# The surface field of an accumulated n-type layer: comments on the first integral

The line under comment is

$$\frac{\varepsilon F_s^2}{2}=kT\,N_c\left[\mathcal F_{3/2}(\eta_s)-\mathcal F_{3/2}(\eta_b)\right]-qN_D\phi_s ,\qquad \eta_s-\eta_b=\frac{q\phi_s}{kT}. \tag{1}$$

Here $q>0$ is the elementary charge, and the normalised Fermi–Dirac integrals are

$$\mathcal F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty t^{\,j}f\,dt,\qquad f=\frac{1}{1+e^{t-\eta}},\qquad j>-1 .$$

**Comment 1, on the geometry and the signs.** The gate dielectric ends at $x=0$, and the semiconductor fills $x>0$. All quantities depend on $x$ alone. The potential $\phi(x)$ is measured from the bulk, so $\phi\to0$ as $x\to\infty$, and accumulation means $\phi_s=\phi(0)>0$. The field component along $+x$ is $F=-\phi'$, and $F_s$ is its limit at $x\to0^+$, on the semiconductor side.

This choice of side matters. With permittivity $\varepsilon_{ox}$ and field $F_{ox}$ in the dielectric, a sheet charge $\sigma$ at the interface gives $\varepsilon F_s-\varepsilon_{ox}F_{ox}=\sigma$. The bound charge of a uniform spontaneous polarisation is counted in $\sigma$, since such a polarisation has no divergence inside the layer. Thus $\sigma$ enters the relation between the two fields, while (1) follows from the region $x>0$.

**Comment 2, on the premises.** The semiconductor is in thermal equilibrium at uniform $T$, with a constant Fermi level $E_F$. Its permittivity $\varepsilon$ and donor density $N_D$ are uniform. Every donor is ionised at every $x$, and the hole density is set to zero. The electrons are an ideal gas in one isotropic parabolic band of mass $m$ with spin degeneracy 2. "Semiclassical" means that the local density of states is that of the bulk crystal, moved rigidly with the band edge $E_c(x)=E_{c,b}-q\phi(x)$.

**Comment 3, on $N_c$.** With energy $E=kT\,t$ above the local band edge and $\eta=(E_F-E_c)/kT$, the electron density is

$$n=\frac{1}{2\pi^2}\left(\frac{2m}{\hbar^2}\right)^{3/2}\int_0^\infty\frac{\sqrt{E}\,dE}{1+e^{E/kT-\eta}}
=\frac{1}{2\pi^2}\left(\frac{2mkT}{\hbar^2}\right)^{3/2}\Gamma\!\left(\tfrac32\right)\mathcal F_{1/2}(\eta).$$

Since $\Gamma(3/2)=\sqrt\pi/2$, this is

$$n=N_c\,\mathcal F_{1/2}(\eta),\qquad N_c=2\left(\frac{mkT}{2\pi\hbar^2}\right)^{3/2}. \tag{2}$$

The rigid shift of the band edge gives $\eta=\eta_b+q\phi/kT$. At $x=0$ this is the second relation in (1). Charge neutrality in the bulk fixes $\eta_b$:

$$N_c\,\mathcal F_{1/2}(\eta_b)=N_D. \tag{3}$$

**Comment 4, on "multiply by $\phi'$".** The charge density is $q(N_D-n)$, so Poisson's equation reads

$$\varepsilon\phi''=q\left[n(\phi)-N_D\right]. \tag{4}$$

Its right side depends on $x$ through $\phi$ alone. Define

$$G(\phi)=\int_0^{\phi}q\left[n(\varphi)-N_D\right]d\varphi .$$

Multiplying (4) by $\phi'$ turns both sides into total derivatives:

$$\frac{d}{dx}\left[\frac{\varepsilon}{2}\phi'^2\right]=\frac{d}{dx}G(\phi),
\qquad\text{hence}\qquad \frac{\varepsilon}{2}\phi'^2-G(\phi)=K. \tag{5}$$

**Comment 5, on why $K=0$.** The condition $\phi\to0$ does not by itself state that $\phi'\to0$; equation (5) supplies the missing step. As $x\to\infty$, $G(\phi)\to G(0)=0$, so $\phi'^2\to2K/\varepsilon$.

- If $K<0$, the square of a real number would become negative.
- If $K>0$, then $|\phi'|>\sqrt{K/\varepsilon}$ beyond some $x_0$. Being continuous, $\phi'$ would keep its sign there, and $\phi$ would grow in magnitude without bound. This contradicts $\phi\to0$.

Therefore $K=0$, and at the surface $\varepsilon F_s^2/2=G(\phi_s)$.

**Comment 6, on how $\mathcal F_{1/2}$ becomes $\mathcal F_{3/2}$.** Because $f$ depends on $t-\eta$, $\partial_\eta f=-\partial_t f$. For $j>0$, integration by parts gives

$$\frac{d\mathcal F_j}{d\eta}=-\frac{1}{\Gamma(j+1)}\int_0^\infty t^{\,j}\,\partial_t f\,dt
=\frac{j}{\Gamma(j+1)}\int_0^\infty t^{\,j-1}f\,dt=\mathcal F_{j-1}(\eta). \tag{6}$$

The boundary term vanishes at $t=0$ through $t^{\,j}$ and at infinity through the exponential decay of $f$. Differentiation under the integral is allowed: for $\eta\le M$, $0<\partial_\eta f=f(1-f)<e^{M-t}$, and $t^{\,j}e^{M-t}$ is integrable. The last step in (6) uses $\Gamma(j+1)=j\,\Gamma(j)$, so the prefactor-free form of (6) belongs to the normalised integrals.

Now change variable in $G$ with $d\varphi=(kT/q)\,d\eta$:

$$G(\phi_s)=kT\,N_c\int_{\eta_b}^{\eta_s}\mathcal F_{1/2}(\eta)\,d\eta-qN_D\phi_s
=kT\,N_c\left[\mathcal F_{3/2}(\eta_s)-\mathcal F_{3/2}(\eta_b)\right]-qN_D\phi_s .$$

With $K=0$ this is (1).

**Comment 7, on the root to take.** By (6), $d\mathcal F_{1/2}/d\eta=\mathcal F_{-1/2}>0$. Hence $n>N_D$ for $\phi>0$, and $G(\phi)>0$ there.

The potential cannot reach zero at a finite $x$. If it did, (5) with $K=0$ would give $\phi=\phi'=0$ at that point, and uniqueness of the solution of (4) would force $\phi=0$ everywhere, against $\phi_s>0$. So $\phi>0$ throughout, $\phi'$ never vanishes, and it keeps one sign. As $\phi$ falls from $\phi_s$ to 0, that sign is negative, and

$$F_s=+\sqrt{2G(\phi_s)/\varepsilon}. \tag{7}$$

**Comment 8, on the meaning of the $\mathcal F_{3/2}$ term.** At fixed $T$ the Gibbs–Duhem relation for the electron gas is $dP=n\,d\mu$, with $\mu=kT\eta$ measured from the local band edge. Integrating from $\eta\to-\infty$, where $P\to0$, gives $P=kT\,N_c\,\mathcal F_{3/2}(\eta)$. Equation (1) therefore equates $\varepsilon F_s^2/2$ to the rise in electron pressure minus $qN_D\phi_s$.

**Comment 9, on the donor term near flat band.** By (3), $G'(0)=q(n_b-N_D)=0$, where $n_b=n(0)$: the donor term cancels the linear part of the pressure term. The leading term is quadratic,

$$G(\phi)\simeq\frac{q^2N_c\,\mathcal F_{-1/2}(\eta_b)}{2kT}\,\phi^2 .$$

Thus $F_s/\phi_s\to1/\lambda$ as $\phi_s\to0$, with $\lambda^2=\varepsilon kT/[q^2N_c\mathcal F_{-1/2}(\eta_b)]$. Dropping the donor term would leave a linear part and give the wrong limit.

**Comment 10, on Boltzmann statistics.** Since $\partial_\eta f=f(1-f)<f$, $\mathcal F_{-1/2}<\mathcal F_{1/2}$, so $d\ln n/d\eta<1$. Integrating from the bulk gives $n<N_De^{q\phi/kT}$ for $\phi>0$. A second integration yields

$$G(\phi_s)<kT\,N_D\left(e^{u_s}-1-u_s\right),\qquad u_s=\frac{q\phi_s}{kT}. \tag{8}$$

The right side is the Boltzmann result at the same $N_D$ and $\phi_s$. Boltzmann statistics thus overestimate $F_s$ in accumulation.

**Comment 11, on charge and capacitance.** Integrating (4) over $x>0$ gives the excess electron density per area,

$$N_s=\int_0^\infty(n-N_D)\,dx=\frac{\varepsilon F_s}{q}.$$

Differentiating $\varepsilon F_s^2/2=G(\phi_s)$ gives $\varepsilon F_s\,dF_s/d\phi_s=q(n_s-N_D)$, where $n_s=n(\phi_s)$. The semiconductor capacitance per area is therefore

$$C_s=\frac{d(\varepsilon F_s)}{d\phi_s}=\frac{q(n_s-N_D)}{F_s}. \tag{9}$$

**Comment 12, a numerical illustration.** Take n-type GaN under an Al$_2$O$_3$ gate dielectric at 300 K, with the interface normal along the $c$ axis. The relative permittivity along $c$ is 10.4 (compiled value, Ioffe Institute, 300 K). The donor density is 10¹⁷ cm$^{-3}$ and the surface potential is 0.2 V. The effective mass is an assumed 0.2 free-electron masses, so the results below belong to this model.

| Step | Quantity | Value |
|---|---|---|
| (2) | $N_c$ | 2.24 × 10¹⁸ cm$^{-3}$ |
| (3) | $\eta_b$ | −3.10 |
| (1) | $\eta_s$ | 4.64 |
| (1) | pressure term | 1.66 × 10⁵ J/m$^3$ |
| (1) | donor term $qN_D\phi_s$ | 3200 J/m$^3$ |
| (7) | $F_s$ | 5.95 × 10⁵ V/cm |
| Comment 11 | $N_s$ | 3.42 × 10¹² cm$^{-2}$ |
| (9) | $C_s$ | 0.0480 F/m$^2$ |

The Boltzmann expression in (8) would give a surface field of 1.43 × 10⁶ V/cm, which is 2.41 times the Fermi–Dirac value.

The surface field $F_s$ is plotted on a logarithmic scale against the surface potential $\phi_s$ for both statistics, with $T=$ 300 K, $N_D=$ 10¹⁷ cm$^{-3}$, a relative permittivity of 10.4 and a mass of 0.2 free-electron masses held fixed. The two curves nearly coincide at small $\phi_s$. Their separation becomes pronounced beyond the vertical line at 0.080 V, where the band edge at the surface meets the Fermi level ($\eta_s=0$).

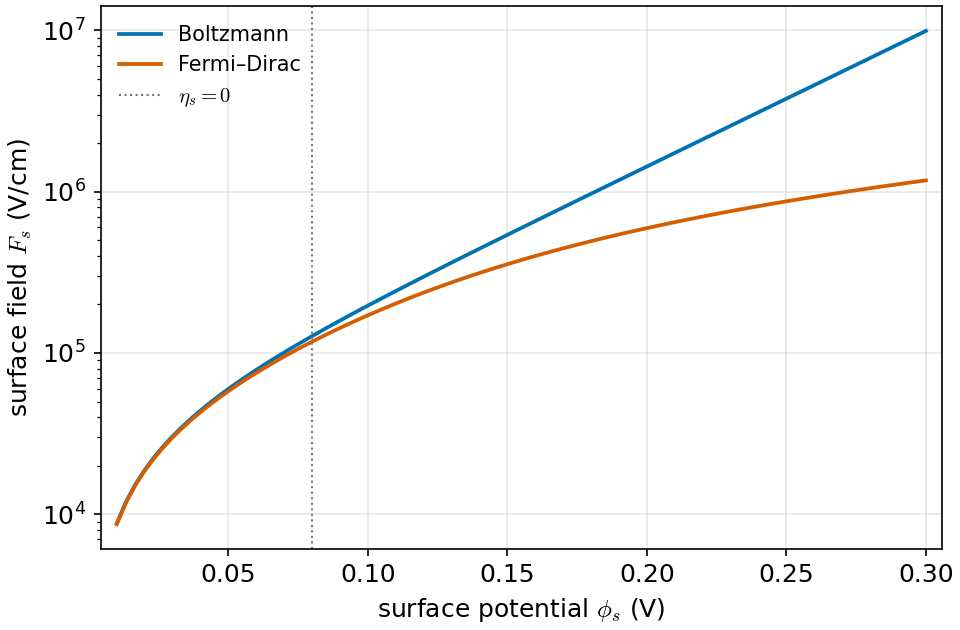

